# Oxygen against nitrogen at a nitriding silicon surface

**Student:** One molecule in a million of my nitriding gas is O₂. With odds like that the film has to be a nitride.

**Lecturer:** Those odds count molecules in the gas. The film counts atoms that stay. Between the two stand three factors: how often each species hits the surface, how likely a hit is to end in uptake, and how many atoms each captured molecule leaves behind. We take them one at a time.

**Student:** Then fix the terms first.

**Lecturer:** Species $i$ has molecular mass $m_i$ and partial pressure $p_i$. The gas is ideal and has one temperature $T$ at the surface. Molecules move toward the surface with the velocity distribution of an equilibrium gas at $p_i$ and $T$. The uptake probability $s_i$ is the fraction of collisions in which a molecule is captured and leaves its nitrogen or oxygen atoms in the film for good. "Impingement-limited" means that the uptake rate is the collision rate times $s_i$, with $s_i$ independent of the partial pressures. I write $k$ for Boltzmann's constant, $r$ for the ratio of the O₂ pressure to the pressure of the nitrogen source, and $\rho$ for the ratio of O atoms to N atoms taken up.

## Problem 1: How often does each species hit?

*Find the number of collisions per unit area and time, $J$, for a species of mass $m$ at partial pressure $p$ and temperature $T$. Then compare N₂ and O₂ at equal partial pressures.*

### Solution

**Student:** Equal pressure and equal temperature mean equal number density, from $p=nkT$. So the two hit equally often.

**Lecturer:** Equal density, yes. But let $v$ be the velocity component toward the surface. In a time $dt$, the molecules with component $v$ that reach an area $A$ are those inside a column of height $v\,dt$. Their number is proportional to $v$, so density alone doesn't settle the matter.

**Student:** Then I need the distribution of $v$. For an equilibrium gas it is

$$f(v)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT},$$

normalised over all $v$ from $-\infty$ to $\infty$.

**Lecturer:** Add up the columns for the approaching molecules, $v>0$:

$$J=n\int_0^\infty v f(v)\,dv=n\sqrt{\frac{m}{2\pi kT}}\cdot\frac{kT}{m}=n\sqrt{\frac{kT}{2\pi m}}.$$

Now insert $n=p/kT$:

$$J=\frac{p}{\sqrt{2\pi m kT}}.$$

**Student:** So at equal pressure the lighter molecule hits more often, by the square root of the mass ratio.

**Lecturer:** With masses of 28.01 amu for N₂ and 32.00 amu for O₂, the comparison is

$$\frac{J_{N_2}}{J_{O_2}}=\sqrt{\frac{m_{O_2}}{m_{N_2}}},$$

which equals 1.069.

**Student:** That is a correction of 6.9 percent. It won't overturn odds of a million to one.

**Lecturer:** It won't. The factor that can do so is the next one.

## Problem 2: What fraction of the hits counts?

*A model surface captures a molecule whenever the kinetic energy of its motion toward the surface, $mv^2/2$, exceeds a threshold $E$, and reflects it otherwise. Find $s$. Evaluate it at 1000 °C for assumed thresholds of 0.4 eV for O₂ and 1.8 eV for N₂.*

### Solution

**Student:** I take the approaching molecules in the gas and ask what fraction has enough energy. With $w=v\sqrt{m/2kT}$ this is

$$\frac{2}{\sqrt\pi}\int_{\sqrt{E/kT}}^\infty e^{-w^2}dw=\operatorname{erfc}\sqrt{E/kT}.$$

**Lecturer:** That is a correct answer to a different question. You averaged over molecules present in a volume. The definition of $s$ averages over collisions, and Problem 1 showed that collisions carry an extra weight $v$.

**Student:** So the fast molecules are over-represented among the hits, and my fraction is too small.

**Lecturer:** Put the weight in:

$$s=\frac{\int_{v_E}^\infty v\,e^{-mv^2/2kT}dv}{\int_0^\infty v\,e^{-mv^2/2kT}dv},\qquad v_E=\sqrt{2E/m}.$$

Substitute $u=mv^2/2kT$, so that $v\,dv=(kT/m)\,du$. The prefactor $kT/m$ cancels and

$$s=\frac{\int_{E/kT}^\infty e^{-u}du}{\int_0^\infty e^{-u}du}=e^{-E/kT}.$$

**Student:** Does the difference matter in numbers?

**Lecturer:** For O₂ at 1000 °C the collision average gives 0.0261, and your volume average gives 0.00693. For N₂ the collision average is 7.49 × 10⁻⁸.

**Student:** The mass has dropped out of $s$.

**Lecturer:** Yes, because the threshold is set in energy, and the energy distribution of the collisions depends on $T$ alone. The mass stays in $J$. Keep the two factors apart: $J$ knows the mass, and in this model $s$ knows the threshold.

**Student:** And if I distrust the threshold model?

**Lecturer:** Then keep $s_O$ and $s_N$ as two unspecified numbers. The next derivation uses them in that form, and the model enters when we want values.

## Problem 3: When does O₂ in N₂ rival the nitrogen?

*N₂ contains O₂ at the pressure ratio $r=p_{O_2}/p_{N_2}$. Each captured molecule leaves both of its atoms in the film. Find the uptake ratio $\rho$ and the value $r^*$ at which equal numbers of O and N atoms are taken up. Evaluate $r^*$ for the model surface.*

### Solution

**Lecturer:** Write the two atom rates per unit area.

**Student:** Collisions times probability times two atoms:

$$\Gamma_O=2\,s_O\,\frac{p_{O_2}}{\sqrt{2\pi m_{O_2}kT}},\qquad \Gamma_N=2\,s_N\,\frac{p_{N_2}}{\sqrt{2\pi m_{N_2}kT}}.$$

Dividing, the twos cancel, and so does $\sqrt{2\pi kT}$:

$$\rho=\frac{\Gamma_O}{\Gamma_N}=\frac{s_O\,p_{O_2}}{s_N\,p_{N_2}}\sqrt{\frac{m_{N_2}}{m_{O_2}}}.$$

**Lecturer:** Set $\rho=1$ and solve for the pressure ratio:

$$r^*=\frac{s_N}{s_O}\sqrt{\frac{m_{O_2}}{m_{N_2}}}.$$

Since $\rho$ is proportional to $r$, you can also write $\rho=r/r^*$. One number, $r^*$, then gives the uptake ratio at every impurity level.

**Student:** The square root looks upside down. In $\rho$ the nitrogen mass is on top, and in $r^*$ the oxygen mass is.

**Lecturer:** Test it with the physics. O₂ is heavier, so at equal pressure it hits less often. To catch up it needs more pressure, so the mass factor in $r^*$ has to exceed one. With $m_{O_2}$ on top it does.

**Student:** Now the values. At 1000 °C the model gives $s_N/s_O$ = 2.87 × 10⁻⁶, so $r^*$ = 3.07 × 10⁻⁶.

**Lecturer:** Convert that to a mole fraction, because we state impurity levels that way, with 1 ppm meaning a mole fraction of $10^{-6}$. In a mixture of the two gases the O₂ mole fraction is $x=r/(1+r)$, so equal uptake occurs at 3.07 ppm.

**Student:** A few parts per million of oxygen put as many atoms into the film as all the nitrogen does?

**Lecturer:** On this model surface, yes. At 1 ppm the uptake ratio is $\rho$ = 0.326. Your million-to-one odds are met by a probability ratio that is almost as lopsided the other way.

**Student:** One more objection. You cancelled the temperature. So the furnace setting is irrelevant?

**Lecturer:** I cancelled it from the collision rates. It remains in the probabilities. For the threshold model

$$r^*=\sqrt{\frac{m_{O_2}}{m_{N_2}}}\;e^{-(E_N-E_O)/kT},\qquad \frac{d\ln r^*}{dT}=\frac{E_N-E_O}{kT^2}.$$

Here $E_N>E_O$, so the derivative is positive and a hotter surface tolerates more oxygen before the two uptakes match. At 900 °C the same thresholds give a crossover pressure ratio of 1.03 × 10⁻⁶, against 3.07 × 10⁻⁶ at 1000 °C.

## Problem 4: Does the ratio survive as the film grows?

*Let the partial pressures stay constant while the uptake probabilities fall as $s_i(t)=s_i(0)\,e^{-t/\tau_i}$. Captured atoms stay, and neither kind displaces the other. Find the ratio $C(t)$ of all O atoms to all N atoms taken up since $t=0$, starting from a bare surface.*

### Solution

**Student:** This is where I expect the formula to break. A covered surface is not a bare one, so $s_O$ and $s_N$ can't keep their first values.

**Lecturer:** The formula for $\rho$ is a statement about rates at one moment. It holds at each moment with the probabilities of that moment. What you want for the film is a ratio of time integrals. Write $\rho_0$ for the rate ratio at $t=0$.

**Student:** Each integral is elementary:

$$\int_0^t e^{-t'/\tau_i}dt'=\tau_i\left(1-e^{-t/\tau_i}\right).$$

The pressures and masses are constant and come out in front, which leaves

$$C(t)=\rho_0\,\frac{\tau_O\left(1-e^{-t/\tau_O}\right)}{\tau_N\left(1-e^{-t/\tau_N}\right)}.$$

**Lecturer:** Look at the two ends. For $t\to0$ each bracket becomes $t/\tau_i$, and $C\to\rho_0$. For $t\to\infty$ each bracket becomes one, and

$$C\to\rho_0\,\frac{\tau_O}{\tau_N}.$$

**Student:** So if oxygen uptake lasts twice as long as nitrogen uptake, the finished film holds twice the O/N ratio that I computed for the bare surface.

**Lecturer:** And the impurity level for equal totals is half as large. Setting $C=1$ in the long-time limit gives

$$r^*_{\text{film}}=r^*\,\frac{\tau_N}{\tau_O},$$

where $r^*$ is built from the initial probabilities.

**Student:** Is there a case in which I may forget about growth?

**Lecturer:** Set $\tau_O=\tau_N$. The brackets cancel and $C(t)=\rho_0$ at all times. The exponential form isn't needed for that. If both probabilities carry the same factor $g(t)$, the integral of $g$ appears above and below the fraction line and cancels. A film that blocks both species by the same factor changes the amounts and leaves their ratio alone.

## Problem 5: NH₃ with a trace of O₂

*Replace N₂ by NH₃ containing 1 ppm of O₂, at 1000 °C and a total pressure of 100 Pa. A captured NH₃ molecule leaves its one N atom in the film and its hydrogen departs. The two gases don't react with each other before they reach the surface. The surface follows the threshold model, with the O₂ threshold as before and an assumed threshold of 1.4 eV for NH₃. Find the uptake ratio, the crossover, and the oxygen share of the film if growth slows both uptakes by the same factor.*

### Solution

**Student:** I take the result of Problem 3 and swap the mass of N₂ for that of NH₃, 17.03 amu. Done.

**Lecturer:** Go back one line in Problem 3. What happened to the twos?

**Student:** They cancelled, because both molecules brought two atoms. NH₃ brings one. So the two on the oxygen side survives.

**Lecturer:** Write it out, with $s_A$ for the uptake probability of NH₃:

$$\Gamma_O=\frac{2\,s_O\,p_{O_2}}{\sqrt{2\pi m_{O_2}kT}},\qquad \Gamma_N=\frac{s_A\,p_{NH_3}}{\sqrt{2\pi m_{NH_3}kT}},$$

$$\rho=\frac{2\,s_O\,p_{O_2}}{s_A\,p_{NH_3}}\sqrt{\frac{m_{NH_3}}{m_{O_2}}},\qquad r^*=\frac{s_A}{2\,s_O}\sqrt{\frac{m_{O_2}}{m_{NH_3}}}.$$

The formula of Problem 3 with both the mass and the uptake probability of NH₃ put in for those of N₂, but without the factor 2, would give twice this $r^*$.

**Student:** Then the numbers. The O₂ pressure is the mole fraction times the total pressure, and NH₃ supplies the rest.

| Quantity | NH₃ | O₂ |
|---|---|---|
| Partial pressure (Pa) | 100 | 1.00 × 10⁻⁴ |
| Collisions (cm⁻² s⁻¹) | 1.79 × 10²⁰ | 1.31 × 10¹⁴ |
| Uptake probability | 2.87 × 10⁻⁶ | 0.0261 |
| N or O atoms per molecule | 1 | 2 |
| Atoms taken up (cm⁻² s⁻¹) | 5.14 × 10¹⁴ | 6.81 × 10¹² |

**Lecturer:** The last row holds the initial rates on the bare model surface. Divide them.

**Student:** $\rho$ = 0.0133. Nitrogen wins this time.

**Lecturer:** By how much may the oxygen rise before it draws level?

**Student:** The crossover is $r^*$ = 7.54 × 10⁻⁵, which is a mole fraction of 75.4 ppm. The gas in the problem has 1 ppm, so it lies below the crossover.

**Lecturer:** And the film?

**Student:** Growth slows both uptakes by the same factor, so Problem 4 lets me keep $\rho$ for the totals. The share of oxygen among the O and N atoms is

$$\frac{\rho}{1+\rho},$$

which is 1.31 percent.

**Lecturer:** Which of these results depend on the total pressure?

**Student:** The collision rates and the atom rates are proportional to it. It cancels from $\rho$, from $r^*$ and from the oxygen share, since I hold the mole fraction fixed.

**Lecturer:** Good. Now compare the two nitrogen sources on the same surface.

**Student:** The O₂ probability is common to both and cancels:

$$\frac{r^*_{NH_3}}{r^*_{N_2}}=\frac{1}{2}\,\frac{s_A}{s_N}\sqrt{\frac{m_{N_2}}{m_{NH_3}}}.$$

This is 24.6. But the single N atom counts against NH₃, so why does it tolerate more oxygen?

**Lecturer:** Separate the factors. The atom count contributes one half. The lighter mass contributes 1.28. Together they give 0.641, which is below one, so at equal uptake probabilities NH₃ would tolerate less oxygen than N₂. The advantage comes from $s_A/s_N$ = 38.3, and that ratio rests on the assumed thresholds.

The comparison of the two crossovers can be read from the oxygen share $\rho/(1+\rho)$ on the bare model surface, plotted against the O₂ mole fraction at 1000 °C with thresholds of 0.4 eV for O₂, 1.8 eV for N₂ and 1.4 eV for NH₃. Each curve passes one half at its own crossover, and the curve for NH₃ does so at the higher oxygen level. At 1 ppm the share is 24.6 percent in N₂ and 1.31 percent in NH₃.

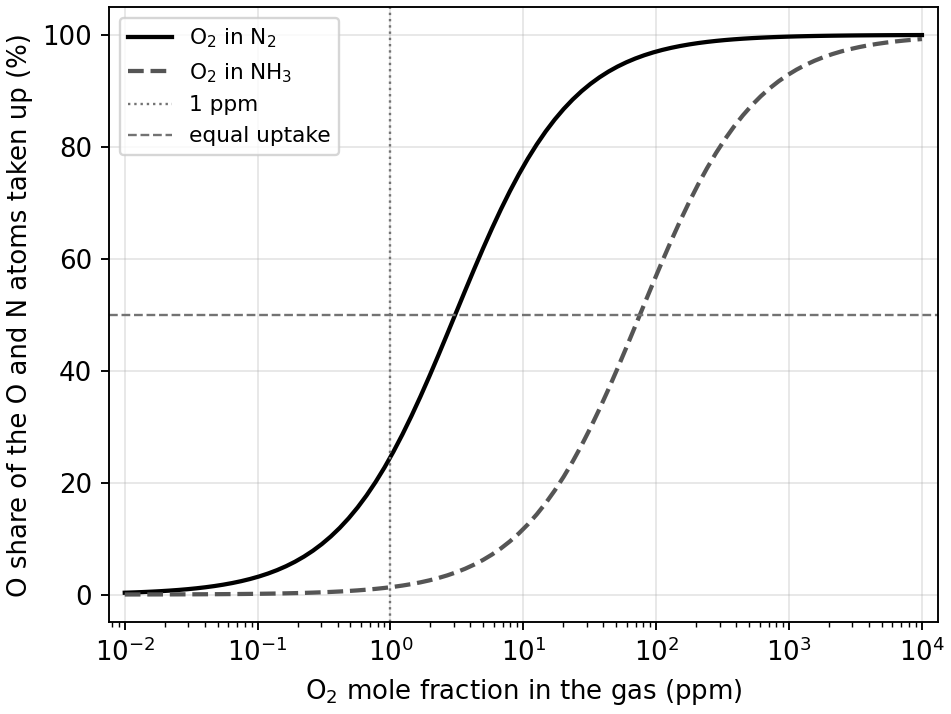

**Student:** Then my answer is as good as your thresholds. Can I say anything about 1 ppm in NH₃ without them?

**Lecturer:** Yes. Turn the question round. Fix the impurity level and ask which probabilities would make the uptakes equal. Setting $\rho=1$ gives

$$\left(\frac{s_A}{s_O}\right)^*=2\,r\,\sqrt{\frac{m_{NH_3}}{m_{O_2}}},\qquad r=\frac{x}{1-x}.$$

For $x$ equal to 1 ppm this is 1.46 × 10⁻⁶. It contains the gas composition and the two masses, and no threshold.

**Student:** So if an NH₃ collision is less than 1.46 × 10⁻⁶ times as likely to end in uptake as an O₂ collision, oxygen leads. If it is more likely than that, nitrogen leads.

**Lecturer:** And the model surface has $s_A/s_O$ = 1.10 × 10⁻⁴, which is above the limit. That is the same verdict as $\rho<1$, reached from the other side.

**Student:** My million-to-one odds were the $r$ in that formula. What I left out was everything that multiplies it.

**Lecturer:** For NH₃ that is two atoms per O₂ against one, the square root of the masses, and the ratio of the uptake probabilities. Put them together and the rule reads: oxygen rivals nitrogen when

$$\frac{p_{O_2}}{p_{NH_3}}=\frac{s_A}{2\,s_O}\sqrt{\frac{m_{O_2}}{m_{NH_3}}}.$$